\section{Amplitude instability threshold of a narrowband optoelectronic oscillator}

An optoelectronic oscillator is a closed loop. A laser feeds a Mach--Zehnder modulator, the modulated light travels through a fibre to a photodetector, and the detected signal is amplified, filtered and returned to the modulator electrode. The loop gain sets whether it oscillates, and also whether the microwave amplitude stays constant. The five problems below derive both thresholds and apply them to a 3 GHz loop.

\textbf{Model and conventions.}
\begin{itemize}
\item The modulator phase is linear in the electrode voltage $v$, with half-wave voltage $V_\pi$. The bias is at quadrature, on the rising slope.
\item $P_0$ is the optical power at the detector when the modulator transmits fully. $S$ is the detector responsivity, and $Z$ is the transimpedance from photocurrent to electrode voltage at the carrier.
\item The filter is centred on the carrier frequency $f_0=\omega_0/2\pi$, is narrow compared with $f_0$, and removes the constant term and all harmonics.
\item The loop delay is $T$. A phase shifter makes the carrier phase gathered in one round trip a multiple of $2\pi$.
\item $J_n$ is the Bessel function of the first kind, and $j_{n,1}$ is its first positive zero.
\end{itemize}
Problems 1 to 3 let the filter pass the envelope of the carrier unchanged. Problem 4 restores its finite width.

\subsection*{Problem 1: From the modulator to an amplitude map}

The electrode voltage is $v(t)=V\cos\omega_0 t$. Find the carrier amplitude that comes back after one round trip, in terms of the scaled amplitude $x=\pi V/V_\pi$.

\paragraph{Solution.}
At quadrature the detected power is
\begin{equation}
P(t)=\frac{P_0}{2}\left[1+\sin\!\left(\frac{\pi v(t)}{V_\pi}\right)\right]
=\frac{P_0}{2}\left[1+\sin(x\cos\theta)\right],\qquad \theta=\omega_0 t .
\end{equation}
The filter keeps the component proportional to $\cos\theta$. Its Fourier coefficient is
\begin{equation}
\frac{1}{\pi}\int_0^{2\pi}\sin(x\cos\theta)\cos\theta\,d\theta=2J_1(x).
\label{eq:fourier}
\end{equation}
The returning voltage amplitude is therefore $ZS(P_0/2)\,2J_1(x)$. Multiplication by $\pi/V_\pi$ gives the scaled amplitude on the next trip:
\begin{equation}
x_{n+1}=2g\,J_1(x_n),\qquad g=\frac{\pi Z S P_0}{2V_\pi}.
\label{eq:map}
\end{equation}
For small $x$, $J_1(x)\approx x/2$, so $x_{n+1}\approx g\,x_n$. The parameter $g$ is thus the small-signal loop gain for the voltage amplitude.

\subsection*{Problem 2: Onset and constant amplitude}

Show that oscillation starts at $g=1$, and find the constant amplitude above onset.

\paragraph{Solution.}
Since $|\sin u|\le|u|$, the integral in \eqref{eq:fourier} obeys
\begin{equation}
|2J_1(x)|\le\frac{|x|}{\pi}\int_0^{2\pi}\cos^2\theta\,d\theta=|x| .
\end{equation}
For $g<1$ each trip therefore multiplies the size of the amplitude by at most $g$, and every initial amplitude decays to zero. For $g>1$ a small amplitude grows, because the slope of the map at $x=0$ is $g$. Onset is at $g=1$.

A constant amplitude $x>0$ satisfies $x=2gJ_1(x)$, or
\begin{equation}
\frac{J_1(x)}{x}=\frac{1}{2g}.
\label{eq:fixed}
\end{equation}
The left side has the derivative
\begin{equation}
\frac{d}{dx}\frac{J_1(x)}{x}=-\frac{J_2(x)}{x}.
\end{equation}
The zeros of $J_1$ and $J_2$ interlace, so $j_{2,1}>j_{1,1}$ and $J_2$ is positive on $0<x\le j_{1,1}$. On this interval $J_1(x)/x$ falls steadily from $1/2$ to $0$. Each $g>1$ thus has one constant amplitude there, and it grows with $g$. This is the branch born at onset, and the rest of the page follows it.

Close to onset, $J_1(x)\approx(x/2)(1-x^2/8)$ turns \eqref{eq:fixed} into $g\approx1+x^2/8$, so
\begin{equation}
x\approx\sqrt{8(g-1)} .
\end{equation}

\subsection*{Problem 3: Loss of stability}

Give the constant amplitude a small deviation $u_n$. Find the gain at which the deviation stops decaying.

\paragraph{Solution.}
To first order $u_{n+1}=s\,u_n$, where $s$ is the slope of the map at the constant amplitude. The deviation decays when $|s|<1$. With $J_1'(x)=J_0(x)-J_1(x)/x$,
\begin{equation}
s=2gJ_1'(x)=2gJ_0(x)-\frac{2gJ_1(x)}{x}.
\end{equation}
The last term equals 1 by \eqref{eq:fixed}, and the same equation gives $2g=x/J_1(x)$. Hence
\begin{equation}
s=\frac{xJ_0(x)}{J_1(x)}-1 .
\label{eq:slope}
\end{equation}
Check the two edges of the stable range separately.

\emph{Upper edge, $s=1$.} The recurrence $J_2(x)=2J_1(x)/x-J_0(x)$ gives
\begin{equation}
1-s=\frac{xJ_2(x)}{J_1(x)} .
\end{equation}
This is positive for $0<x<j_{1,1}$, so the branch does not reach the upper edge there.

\emph{Lower edge, $s=-1$.} By \eqref{eq:slope}, $1+s=xJ_0(x)/J_1(x)$. This is positive until $J_0$ reaches its first zero. The constant amplitude therefore loses stability at
\begin{equation}
J_0(x_c)=0,\qquad g_c=\frac{x_c}{2J_1(x_c)} .
\label{eq:threshold}
\end{equation}
The values are $x_c=j_{0,1}=$ 2.405 and $g_c=$ 2.316.

Differentiating \eqref{eq:slope} shows how the slope moves along the branch:
\begin{equation}
\frac{ds}{dx}=\frac{1-x^2-s^2}{x}.
\label{eq:riccati}
\end{equation}
For $x>1$ this is negative. Since $x_c>1$, the slope passes through $-1$ with the finite rate $ds/dx=-x_c$ and keeps falling beyond it, up to $x=j_{1,1}$.

At the threshold $u_{n+1}=-u_n$: a round trip with a slightly high amplitude is followed by one with a slightly low amplitude. The envelope pattern repeats after two trips, that is, after $2T$.

\subsection*{Problem 4: A filter of finite width}

The filter now has full width $B$ at half power, with response $1/(1+i\Omega/\mu)$ at angular offset $\Omega$ from the carrier and $\mu=\pi B$. Find how the two thresholds change.

\paragraph{Solution.}
Let $a(t)$ be the complex envelope, so that the scaled electrode voltage is $\mathrm{Re}\,[a(t)e^{i\omega_0t}]$. The filter response corresponds to a first-order equation, driven by the delayed output of the modulator:
\begin{equation}
\frac{1}{\mu}\frac{da}{dt}+a=2g\,J_1(|a_T|)\,\frac{a_T}{|a_T|},\qquad a_T=a(t-T).
\label{eq:dde}
\end{equation}
A constant real $a=x$ again satisfies \eqref{eq:fixed}, so the filter leaves the constant amplitude unchanged.

\emph{Separate amplitude and phase.} Insert $a=x+u+iw$ with small real $u$ and $w$. To first order $|a|=x+u$, and \eqref{eq:dde} splits into
\begin{equation}
\frac{\dot u}{\mu}+u=s\,u_T,\qquad \frac{\dot w}{\mu}+w=w_T .
\end{equation}
Solutions proportional to $e^{\lambda t}$ require
\begin{equation}
1+\frac{\lambda}{\mu}=\kappa\,e^{-\lambda T},
\label{eq:char}
\end{equation}
with $\kappa=s$ for the amplitude and $\kappa=1$ for the phase. If $\mathrm{Re}\,\lambda\ge0$, the left side has modulus at least 1, with equality at $\lambda=0$, while the right side has modulus at most $|\kappa|$. Two conclusions follow.
\begin{itemize}
\item For the phase, the one root without decay is $\lambda=0$. It is a constant shift of the carrier phase and causes no growth.
\item For the amplitude, $|s|<1$ guarantees decay for every filter width and delay.
\end{itemize}

\emph{Onset.} Deviations from $a=0$ obey \eqref{eq:char} with $\kappa=g$. They decay for $g<1$. For $g>1$ the left side is smaller than the right at $\lambda=0$ and larger at large real $\lambda$, so there is a positive real root. Onset stays at $g=1$.

\emph{Instability.} Set $\lambda=i\Omega$ with $\Omega>0$ and $s<0$, and write $y=\Omega T$ and $m=\mu T$. The modulus and the phase of \eqref{eq:char} give
\begin{equation}
s=-\sqrt{1+\frac{y^2}{m^2}},\qquad y+\arctan\frac{y}{m}=(2k+1)\pi,\quad k=0,1,2,\dots
\label{eq:hopf}
\end{equation}
The smallest $y$, from $k=0$, gives the $s$ closest to $-1$ and is reached first as $s$ falls. To find the direction of crossing, differentiate \eqref{eq:char} with respect to $s$:
\begin{equation}
\frac{d\lambda}{ds}=\frac{1}{s}\,\frac{1}{T+1/(\mu+\lambda)} .
\end{equation}
At $\lambda=i\Omega$ the second factor has a positive real part. With $s<0$, a further fall of $s$ therefore raises $\mathrm{Re}\,\lambda$ above zero, and the deviation grows.

\emph{Size of the shift.} For $m\gg1$, \eqref{eq:hopf} gives $y\approx\pi$ and $s\approx-1-\pi^2/(2m^2)$. With the rate $ds/dx=-x_c$ from \eqref{eq:riccati}, the critical amplitude rises by
\begin{equation}
\Delta x\approx\frac{\pi^2}{2m^2x_c}.
\end{equation}
From $g=x/[2J_1(x)]$ and $J_1'(x_c)=-J_1(x_c)/x_c$, the relative slope of the gain at threshold is $d(\ln g)/dx=2/x_c$. With $m=\pi BT$,
\begin{equation}
\frac{\Delta g}{g_c}\approx\frac{2\,\Delta x}{x_c}\approx\frac{1}{(x_cBT)^2}.
\label{eq:shift}
\end{equation}
The finite filter width raises the instability threshold, and the rise vanishes as $BT\to\infty$.

\subsection*{Problem 5: A 3 GHz oscillator with 4 km of fibre}

A loop runs at $f_0=$ 3 GHz with 4 km of fibre and a filter of width $B=$ 20 MHz. The model takes an assumed group index of 1.47 and sets the loop delay equal to the fibre delay. The model silicon modulator has an assumed half-wave voltage of 4 V. The responsivity $S=$ 0.8 A/W and the transimpedance $Z=$ 1000 V/A are assumed too. Find the two threshold powers, the critical drive amplitude and the envelope frequency at instability. Then decide whether the amplitude is steady at $P_0=$ 6 mW and at $P_0=$ 8 mW.

\paragraph{Solution.}
\emph{Delay and filter.} The delay is $T=n_gL/c=$ 19.6 $\mu$s, or 58.8 thousand carrier periods. The carrier frequency is 150 times the filter width, in line with the narrowband premise. The product $BT$ is 392, and \eqref{eq:shift} gives a threshold shift of 1.12 parts per million. Solving \eqref{eq:hopf} and \eqref{eq:slope} numerically gives 1.12 parts per million. To four figures the critical gain is 2.316 with the filter and 2.316 without it.

\emph{Threshold powers.} Setting $g=1$ in \eqref{eq:map} gives the onset power
\begin{equation}
P_{\mathrm{on}}=\frac{2V_\pi}{\pi ZS},
\end{equation}
which is 3.18 mW. Since $g$ is proportional to $P_0$, the amplitude becomes unstable at $P_c=g_cP_{\mathrm{on}}=$ 7.37 mW. At fixed optical power, the same range from onset to instability corresponds to an increase of the amplifier gain by $20\log_{10}g_c=$ 7.30 dB.

\emph{Drive amplitude.} At instability the electrode voltage has the amplitude $V_c=x_cV_\pi/\pi=$ 3.06 V.

\emph{Envelope frequency.} The growing ripple has the frequency $\Omega/2\pi=y/(2\pi T)=$ 25.5 kHz. It lies below $1/(2T)$ by 0.0811 percent, because the filter adds a small delay of its own to the envelope.

\emph{The two operating points.} Equation \eqref{eq:map} gives $g$, \eqref{eq:fixed} gives $x$, and \eqref{eq:slope} gives $s$:

\begin{center}
\begin{tabular}{ccccc}
$P_0$ (mW) & $g$ & $x$ & $s$ & constant amplitude \\
\hline
6 & 1.88 & 2.13 & −0.436 & stable \\
8 & 2.51 & 2.50 & −1.24 & unstable
\end{tabular}
\end{center}

At 6 mW, $|s|<1$, and small amplitude deviations decay. At 8 mW, $s$ lies below the critical value in \eqref{eq:hopf}, and they grow. The loop therefore has a steady microwave amplitude for $P_{\mathrm{on}}<P_0<P_c$, within the model and for small deviations. The upper limit is set by $J_0(x_c)=0$, at $x_c=$ 2.40 and $g_c=$ 2.32, with the filter correction given above.

Optical power $P_0$ is varied in the plot of the slope $s$ at the constant amplitude, with $V_\pi=$ 4 V, $S=$ 0.8 A/W and $Z=$ 1000 V/A held fixed. The slope starts close to 1 just above onset, falls steadily as the power rises, and crosses $-1$ at $P_c=$ 7.37 mW, where the constant amplitude loses stability.

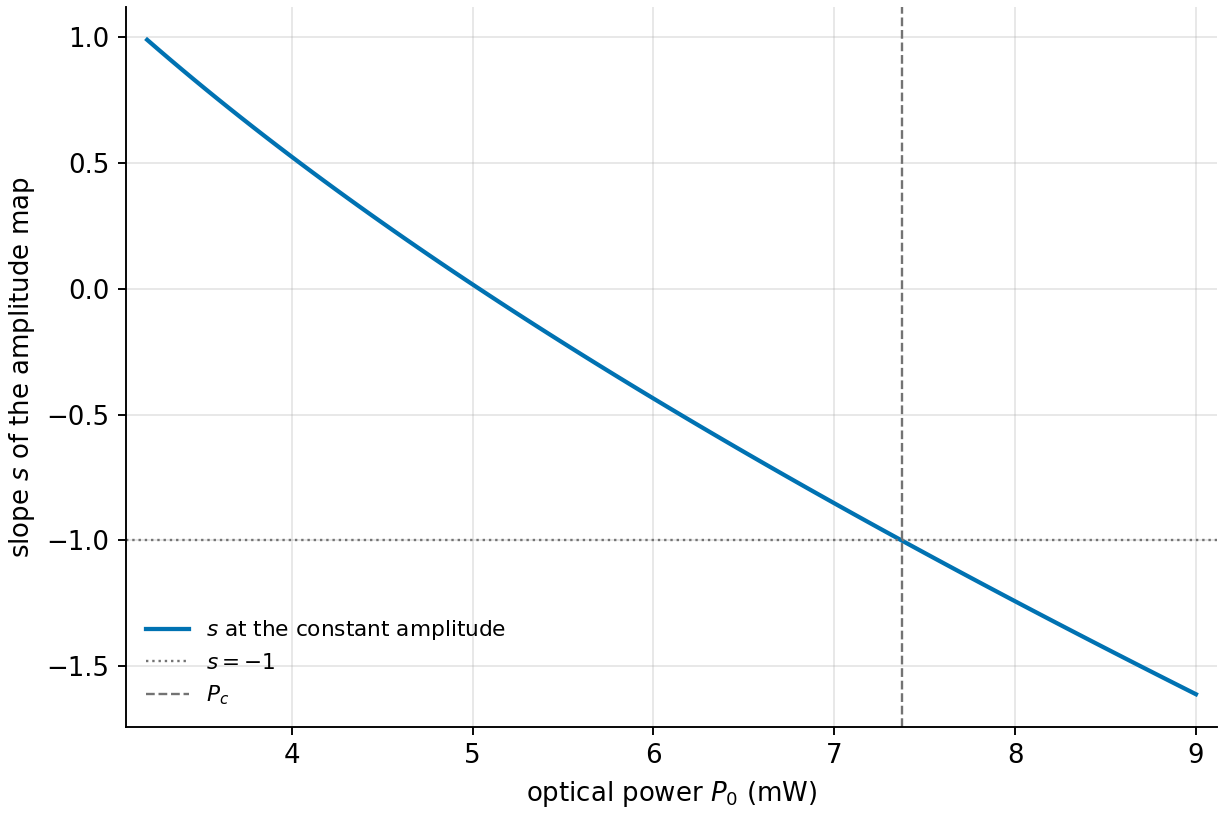

